# Berezin–Lieb inequalities and the classical limit of spin systems

The partition function of a quantum spin is a sum over discrete levels. That of a classical spin is an integral over the directions of a vector of fixed length. The Berezin–Lieb inequalities place the sum between two such integrals, so that two classical calculations bracket the quantum free energy at any temperature.

## 1. Premises and conventions

Spin operators are measured in units of $\hbar$, so that $[J_x,J_y]=iJ_z$ and cyclically. The quantum number $j$ is one of $1/2, 1, 3/2,\dots$, and the state space of one spin has dimension $d=2j+1$. The eigenvalues of $J_z$ are $m=j,j-1,\dots,-j$.

The Hamiltonian $H$ is Hermitian. The system is in thermal equilibrium at a temperature $T>0$, with $\beta=1/(k_BT)$ and partition function $Z=\mathrm{Tr}\,e^{-\beta H}$.

The phase space of a classical spin is the sphere of unit vectors $\mathbf n=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$. An overbar denotes the uniform average over this sphere. With the variable $u=\sin^2(\theta/2)$, for which $\cos\theta=1-2u$, the average is

$$\overline{F}=\frac{1}{4\pi}\int F\,\sin\theta\,d\theta\,d\phi=\int_0^1du\int_0^{2\pi}\frac{d\phi}{2\pi}\,F .$$

We need one property of the exponential function: it lies above each of its tangents, $e^{X}\ge e^{X_0}(1+X-X_0)$. Let $X$ be a real variable distributed with non-negative weights that sum or integrate to one, and choose $X_0$ as its mean. On averaging, the linear term drops out and leaves **Jensen's inequality**,

$$\text{mean of }e^{X}\;\ge\;\exp(\text{mean of }X). \tag{1}$$

## 2. Coherent states from two bosons

To connect the operators with the sphere, we assign a quantum state to each direction. Take two independent oscillator modes with $[a,a^\dagger]=[b,b^\dagger]=1$ and define

$$J_x+iJ_y=a^\dagger b,\qquad J_x-iJ_y=b^\dagger a,\qquad J_z=\tfrac12(a^\dagger a-b^\dagger b).$$

These operators obey the spin commutation rules and conserve the total number of quanta. The states with $2j$ quanta form a spin $j$; this is Schwinger's boson realisation. Write $|k\rangle$ for the normalised state with $k$ quanta in mode $b$ and $2j-k$ in mode $a$. It has $m=j-k$, with $k=0,\dots,2j$.

The **spin coherent state** for the direction $\mathbf n$ puts all $2j$ quanta into one superposition of the two modes:

$$|\mathbf n\rangle=\frac{1}{\sqrt{(2j)!}}\left(\cos\frac\theta2\,a^\dagger+e^{i\phi}\sin\frac\theta2\,b^\dagger\right)^{2j}|\text{vac}\rangle .$$

The two creation operators commute, so the binomial theorem applies. Each power $(b^\dagger)^k$ acting on the vacuum supplies a factor $\sqrt{k!}$, and likewise for $a^\dagger$. This gives

$$|\mathbf n\rangle=\sum_{k=0}^{2j}\sqrt{p_k(u)}\;e^{ik\phi}\,|k\rangle,\qquad p_k(u)=\binom{2j}{k}u^k(1-u)^{2j-k}. \tag{2}$$

The $p_k$ form a binomial distribution with $2j$ trials and probability $u$. They sum to one, so the state is normalised.

Euler's beta integral, $\int_0^1u^p(1-u)^q\,du=p!\,q!/(p+q+1)!$ for non-negative integers $p$ and $q$, yields the two integrals needed below:

$$\int_0^1p_k\,du=\frac1{2j+1},\qquad \int_0^1u\,p_k\,du=\frac{k+1}{(2j+1)(2j+2)}. \tag{3}$$

Now average the projector $|\mathbf n\rangle\langle\mathbf n|$ over the sphere. Its matrix element between $\langle k|$ and $|l\rangle$ carries the factor $e^{i(k-l)\phi}$, which averages to zero unless $k=l$. By (3), each diagonal element averages to $1/d$. Hence the coherent states resolve the identity:

$$d\;\overline{|\mathbf n\rangle\langle\mathbf n|}=\mathbb 1 . \tag{4}$$

Multiplying by any operator $A$ and taking the trace turns a trace into a sphere average:

$$\frac{\mathrm{Tr}\,A}{d}=\overline{\langle\mathbf n|A|\mathbf n\rangle}. \tag{5}$$

## 3. Two functions that represent one operator

The **lower symbol** of an operator $A$ is its expectation value in the coherent state,

$$Q_A(\mathbf n)=\langle\mathbf n|A|\mathbf n\rangle . \tag{6}$$

An **upper symbol** is a function $P_A$ from which the operator is assembled as a weighted sum of projectors,

$$A=d\;\overline{P_A(\mathbf n)\,|\mathbf n\rangle\langle\mathbf n|}. \tag{7}$$

Both relations are linear, so the symbols of a sum are the sums of the symbols. By (4), the identity operator has $Q=P=1$.

Every operator has an upper symbol. To see this, note that the operators of the form (7), with continuous $P$, make up a linear subspace. If it were smaller than the whole operator space, there would be a nonzero operator $C$ with $\mathrm{Tr}(CA)=0$ for every $A$ in the subspace. That means $\overline{P\,Q_C}=0$ for every $P$, and the choice $P=Q_C^*$ forces $Q_C=0$ on the whole sphere. With $\zeta=e^{i\phi}\tan(\theta/2)$, equation (2) gives

$$Q_C=(1+|\zeta|^2)^{-2j}\sum_{k,l}\sqrt{\binom{2j}{k}\binom{2j}{l}}\;\langle k|C|l\rangle\,(\zeta^*)^k\zeta^l .$$

The monomials $(\zeta^*)^k\zeta^l$ are linearly independent, so every matrix element of $C$ vanishes. This contradicts $C\neq0$.

For a Hermitian operator, $Q_A$ is real. The adjoint of (7) shows that $P_A^*$ is then an upper symbol along with $P_A$, and so is their mean. We therefore take the upper symbol of a Hermitian operator to be real.

## 4. Symbols of the spin components

The binomial distribution (2) has the mean $2ju$. Since $m=j-k$, the lower symbol of $J_z$ is

$$Q_{J_z}=j-2ju=j\cos\theta .$$

For the upper symbol, insert the trial function $\cos\theta=1-2u$ into the right side of (7). The average over $\phi$ again removes the off-diagonal elements. By (3), the diagonal elements are

$$d\int_0^1(1-2u)\,p_k\,du=1-\frac{k+1}{j+1}=\frac{m}{j+1}.$$

The trial function thus produces the operator $J_z/(j+1)$, and therefore $P_{J_z}=(j+1)\cos\theta$.

The other components follow by rotation. A rotation $R$ is represented by a unitary operator $U$ that transforms the pair $(a^\dagger,b^\dagger)$ as a spinor. It takes $|\mathbf n\rangle$ into $|R\mathbf n\rangle$ up to a phase, which cancels in the projector. If $R$ turns the $z$ axis into the unit vector $\mathbf e$, then $UJ_zU^\dagger=\mathbf e\cdot\mathbf J$. The sphere average is unchanged by rotations, so (6) and (7) give

$$Q_{\mathbf e\cdot\mathbf J}=j\;\mathbf e\cdot\mathbf n,\qquad P_{\mathbf e\cdot\mathbf J}=(j+1)\;\mathbf e\cdot\mathbf n . \tag{8}$$

The lower symbol replaces the spin by a classical vector of length $j$, and the upper symbol replaces it by one of length $j+1$.

## 5. The two inequalities

Let $|\nu\rangle$, with $\nu=1,\dots,d$, be orthonormal eigenstates of $H$ with energies $E_\nu$. Define the overlaps

$$w_\nu(\mathbf n)=|\langle\mathbf n|\nu\rangle|^2\ge0 .$$

They are normalised in two ways:

$$\sum_\nu w_\nu(\mathbf n)=1,\qquad d\;\overline{w_\nu}=1 . \tag{9}$$

The first relation is the completeness of the eigenstates, and the second is the expectation value of (4) in the state $|\nu\rangle$. At fixed direction, $w_\nu$ is a probability distribution over levels. At fixed level, $d\,w_\nu$ is a probability density over directions. Each reading supplies one bound.

**Lower bound.** Fix $\mathbf n$. Expansion in eigenstates shows that the lower symbol is a mean of the energies, $Q_H=\sum_\nu w_\nu E_\nu$. Jensen's inequality (1), with $X=-\beta E_\nu$ and weights $w_\nu$, gives

$$\langle\mathbf n|e^{-\beta H}|\mathbf n\rangle=\sum_\nu w_\nu\,e^{-\beta E_\nu}\ge e^{-\beta Q_H(\mathbf n)} .$$

Average both sides over the sphere. By (5), the left side becomes $Z/d$, so $Z/d\ge\overline{e^{-\beta Q_H}}$.

**Upper bound.** Fix $\nu$. The expectation value of (7) in the state $|\nu\rangle$ shows that each energy is a mean of the upper symbol, $E_\nu=d\,\overline{w_\nu P_H}$. Jensen's inequality, now with $X=-\beta P_H$ and density $d\,w_\nu$, gives

$$e^{-\beta E_\nu}\le d\;\overline{w_\nu\,e^{-\beta P_H}} .$$

Sum over $\nu$. The left side becomes $Z$, and on the right the overlaps add up to one by (9). Hence $Z/d\le\overline{e^{-\beta P_H}}$.

Together these are the **Berezin–Lieb inequalities**:

$$\boxed{\;\overline{e^{-\beta Q_H}}\;\le\;\frac{\mathrm{Tr}\,e^{-\beta H}}{2j+1}\;\le\;\overline{e^{-\beta P_H}}\;} \tag{10}$$

They hold for any Hermitian $H$ of one spin, any real upper symbol of it and any $T>0$. The eigenstates have dropped out of both bounds, so the bounds can be evaluated without diagonalising $H$.

## 6. Many interacting spins

For $N$ spins with the same $j$, take the product states $|\mathbf n_1\rangle\otimes\dots\otimes|\mathbf n_N\rangle$ and let the overbar denote the average over all $N$ spheres. The product of $N$ copies of (4) resolves the identity, with $d^N$ in place of $d$. For a product of operators on different sites, (6) and (7) factorise, so its symbols are the products of the single-site symbols. Such products span the operator space, and every Hamiltonian therefore has both symbols. The proof in Section 5 then goes through step by step, and (10) holds with $(2j+1)^N$ in the denominator.

Now add the premise that the Hamiltonian is **linear in each spin**. This means $H=h(\mathbf J_1,\dots,\mathbf J_N)$, where $h$ is a polynomial with real coefficients and each term contains at most one spin component from any site. An example is

$$H=-\sum_i\mathbf b_i\cdot\mathbf J_i+\sum_{i<l}\lambda_{il}\,\mathbf J_i\cdot\mathbf J_l ,$$

with arbitrary local fields $\mathbf b_i$ and exchange couplings $\lambda_{il}$ of either sign, both in energy units. Applying (8) to each factor of each term gives

$$Q_H=h(j\mathbf n_1,\dots,j\mathbf n_N),\qquad P_H=h\big((j+1)\mathbf n_1,\dots,(j+1)\mathbf n_N\big).$$

Define the partition function of classical vectors of length $s$, with the same coefficients, as

$$Z_{\rm cl}(s)=\overline{\exp[-\beta h(s\mathbf n_1,\dots,s\mathbf n_N)]}.$$

Then the inequalities take the form

$$\boxed{\;Z_{\rm cl}(j)\;\le\;\frac{Z}{(2j+1)^N}\;\le\;Z_{\rm cl}(j+1)\;} \tag{11}$$

The same classical model, evaluated at two spin lengths, gives both bounds.

Linearity is needed for the substitution $\mathbf J\to j\mathbf n$. For the single-site term $J_z^2$, the variance $2ju(1-u)$ of the distribution (2) adds to the square of the mean, so that

$$Q_{J_z^2}=j^2\cos^2\theta+\tfrac12\,j\sin^2\theta .$$

This differs from $j^2\cos^2\theta$. A Hamiltonian with such terms is covered by (10), with its own symbols inserted.

The two means of Section 5 also bracket the ground-state energy $E_0$. Since $Q_H$ is a mean of energies, it is at least $E_0$. Since $E_0$ is a mean of $P_H$, it is at least the minimum of $P_H$. Thus

$$\min P_H\le E_0\le\min Q_H .$$

For a pair with $H=\lambda\,\mathbf J_1\cdot\mathbf J_2$ and $\lambda>0$, antiparallel vectors give the minima $-\lambda(j+1)^2$ and $-\lambda j^2$. The quantum levels are $\tfrac12\lambda[\ell(\ell+1)-2j(j+1)]$, with total spin $\ell=0,\dots,2j$. The lowest is $-\lambda j(j+1)$, which lies between the two minima.

## 7. The classical limit

To keep the energy scale fixed as $j$ grows, write the Hamiltonian in terms of the scaled spins,

$$H_j=\tilde h(\mathbf J_1/j,\dots,\mathbf J_N/j).$$

We take $\tilde h$ to be linear in each spin, with coefficients that do not depend on $j$. Let each term involve at most $r$ sites, and let the absolute values of all coefficients add up to at most $NK$. Both $r$ and the energy $K$ are taken to be independent of $N$.

The lower symbol is now $\tilde h(\mathbf n_1,\dots,\mathbf n_N)$, which is independent of $j$. In the upper symbol, a term on $r'\le r$ sites has the extra factor $(1+1/j)^{r'}$. No component of a unit vector exceeds one in magnitude, so at every point of phase space

$$|P_H-Q_H|\le N\Delta_j,\qquad \Delta_j=K\left[\left(1+\frac1j\right)^r-1\right].$$

It follows that $e^{-\beta P_H}\le e^{\beta N\Delta_j}e^{-\beta Q_H}$. Define the quantum and classical free energies per spin by

$$f_j=-\frac{k_BT}{N}\ln\frac{Z}{(2j+1)^N},\qquad f_{\rm cl}=-\frac{k_BT}{N}\ln\overline{e^{-\beta Q_H}} .$$

In this convention the term $-k_BT\ln(2j+1)$, which counts the states of a free spin, has been removed from the quantum free energy. Take the logarithm of the $N$-spin form of (10) and multiply by $-k_BT/N$, which reverses the inequalities. The result is

$$\boxed{\;f_{\rm cl}-\Delta_j\;\le\;f_j\;\le\;f_{\rm cl}\;} \tag{12}$$

For large $j$, the binomial expansion gives $\Delta_j=rK/j+O(j^{-2})$. The quantum free energy therefore converges to the classical one as $j\to\infty$. The bound $\Delta_j$ contains neither $N$ nor $T$, so the convergence is uniform in system size and temperature.

## 8. Brillouin and Langevin paramagnets

Consider independent spins with magnetic moment $-g\mu_B\mathbf J$, where $\mu_B$ is the Bohr magneton and $g>0$. Let a field of magnitude $B>0$ point along $-z$. Each spin then has $H=-g\mu_BBJ_z$, and its mean moment along the field is $M=g\mu_B\langle J_z\rangle$, where the angle brackets denote the thermal average. The partition function factorises, so we treat one spin. Define

$$y=\frac{g\mu_BB}{k_BT},\qquad S(t)=\frac{\sinh t}{t}.$$

The quantum partition function is a geometric series:

$$\frac Zd=\frac1{2j+1}\sum_{m=-j}^{j}e^{my}=\frac{\sinh[(j+\frac12)y]}{(2j+1)\sinh(y/2)}=\frac{S[(j+\frac12)y]}{S(y/2)} . \tag{13}$$

The classical one is an integral over $v=\cos\theta$:

$$Z_{\rm cl}(s)=\frac12\int_{-1}^{1}e^{syv}\,dv=S(sy).$$

Inequality (11) therefore reads

$$S(jy)\;\le\;\frac{\sinh[(j+\frac12)y]}{(2j+1)\sinh(y/2)}\;\le\;S[(j+1)y]. \tag{14}$$

**Magnetic moments.** Differentiating the logarithm of (13) with respect to $y$ gives $\langle J_z\rangle$. Hence $M=g\mu_B\,j\,B_j(jy)$, with the Brillouin function

$$B_j(x)=\frac{2j+1}{2j}\coth\frac{(2j+1)x}{2j}-\frac1{2j}\coth\frac{x}{2j}.$$

The same derivative of $\ln Z_{\rm cl}(s)$ gives $M_{\rm cl}(s)=g\mu_B\,s\,L(sy)$, with the Langevin function $L(x)=\coth x-1/x$.

An inequality between functions need not hold between their derivatives, so the moments require a separate argument. Put $q(t)=t\coth t-1$, with $q(0)=0$. Then

$$\frac{yM}{g\mu_B}=q[(j+\tfrac12)y]-q(y/2),\qquad \frac{yM_{\rm cl}(s)}{g\mu_B}=q(sy).$$

For $t>0$ we have $\tanh t<t$, so $q$ is positive. Differentiating twice gives $q''=2q/\sinh^2t>0$, so $q$ is convex. A positive convex function that starts from zero is increasing. Dropping the term $-q(y/2)$ and raising the argument to $(j+1)y$ therefore shows that $M\le M_{\rm cl}(j+1)$.

Convexity and $q(0)=0$ also give $q(t_1)\le t_1\,q(t_1+t_2)/(t_1+t_2)$ for positive $t_1$ and $t_2$, and likewise with the two exchanged. Adding the two relations gives $q(t_1)+q(t_2)\le q(t_1+t_2)$. The choice $t_1=jy$, $t_2=y/2$ shows that $M\ge M_{\rm cl}(j)$. For independent spins, then,

$$M_{\rm cl}(j)\;\le\;M\;\le\;M_{\rm cl}(j+1). \tag{15}$$

Divide by the saturation moment $g\mu_Bj$ and set $x=jy$:

$$L(x)\le B_j(x)\le\left(1+\frac1j\right)L\!\left[\left(1+\frac1j\right)x\right].$$

As $j\to\infty$ at fixed $x$, the right side tends to the left side, and the Brillouin function converges to the Langevin function.

**Weak field.** The series $\ln S(t)=t^2/6+O(t^4)$ shows that the logarithms of the three members of (14) begin with $y^2/6$ times $j^2$, $j(j+1)$ and $(j+1)^2$. The initial slopes of the three moments stand in the same proportion. The quantum susceptibility is thus the geometric mean of the two classical ones, and $M/M_{\rm cl}(j)\to(j+1)/j$ as $y\to0$.

**Strong field.** As $y\to\infty$, the term $m=j$ dominates the sum in (13), and $\ln(Z/d)$ divided by $y$ tends to $j$. The same quotient for $Z_{\rm cl}(s)$ tends to $s$. Any length $s>j$ would violate the lower bound in a strong enough field, so the length $j$ on the left of (11) cannot be increased.

## 9. Numerical illustration: a paramagnet of Gd³⁺ ions

Take a model of Gd³⁺ ions dispersed in a gate oxide. Each ion is given an assumed spin $j$ = 3.5 and an assumed factor $g$ = 2. Couplings between ions and crystal-field terms are assumed to be zero. The host then has no term in the Hamiltonian, so the same assumptions define the same model for gadolinium sulfate octahydrate. The numbers below belong to this model and are not measured properties of either material.

At $T$ = 2 K, the logarithms of the three members of (14) are as follows.

| $B$ (T) | $y$ | $\ln Z_{\rm cl}(j)$ | $\ln(Z/d)$ | $\ln Z_{\rm cl}(j+1)$ |
|---|---|---|---|---|
| 0.2 | 0.134 | 0.0366 | 0.0469 | 0.0602 |
| 1 | 0.672 | 0.794 | 0.982 | 1.22 |
| 5 | 3.36 | 8.60 | 9.71 | 11.7 |

The moments per ion in (15), in units of $\mu_B$, are:

| $B$ (T) | Langevin, length $j$ | Brillouin | Langevin, length $j+1$ |
|---|---|---|---|
| 0.2 | 1.08 | 1.38 | 1.77 |
| 1 | 4.15 | 4.99 | 6.07 |
| 5 | 6.40 | 6.93 | 8.40 |

In every row the quantum value lies between the two classical ones. At 0.2 T the Brillouin moment is 1.28 times the Langevin moment for length $j$, to be compared with the weak-field limit $(j+1)/j$ = 1.29. At 5 T the upper bound exceeds the saturation moment of 7 $\mu_B$, so saturation is the tighter upper limit there.

The moment per ion is plotted against the field for the three members of (15), with $j$ = 3.5, $g$ = 2 and $T$ = 2 K held fixed. The Brillouin curve stays between the two Langevin curves at every field. In strong fields it levels off at 7 $\mu_B$, which the lower bound approaches more slowly, while the upper bound crosses this value and rises towards $g\mu_B(j+1)$ = 9 $\mu_B$.

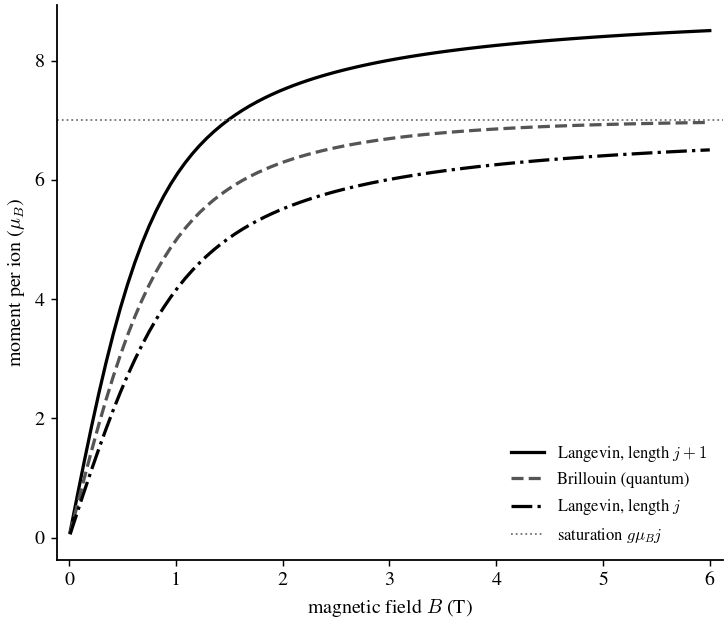

At 1 T, multiplying the logarithms by $-k_BT$ places the free energy per ion between −0.210 meV and −0.137 meV. The quantum value is $f_j$ = −0.169 meV. For this Hamiltonian $r=1$ and $K=g\mu_BBj$, so the error bound in (12) is $\Delta_j=g\mu_BB$ = 0.116 meV. The actual difference $f_{\rm cl}-f_j$ is 0.0324 meV, within that bound.

To follow the classical limit from this point, hold $x=jy$ = 2.35 and the temperature fixed and make $j$ ten times larger. The classical free energy $f_{\rm cl}$ is unchanged, while the width of the free-energy bracket shrinks from 0.0736 meV to 0.00692 meV. The moment as a fraction of saturation falls from $B_j(x)$ = 0.712 to 0.606, towards the Langevin value $L(x)$ = 0.593.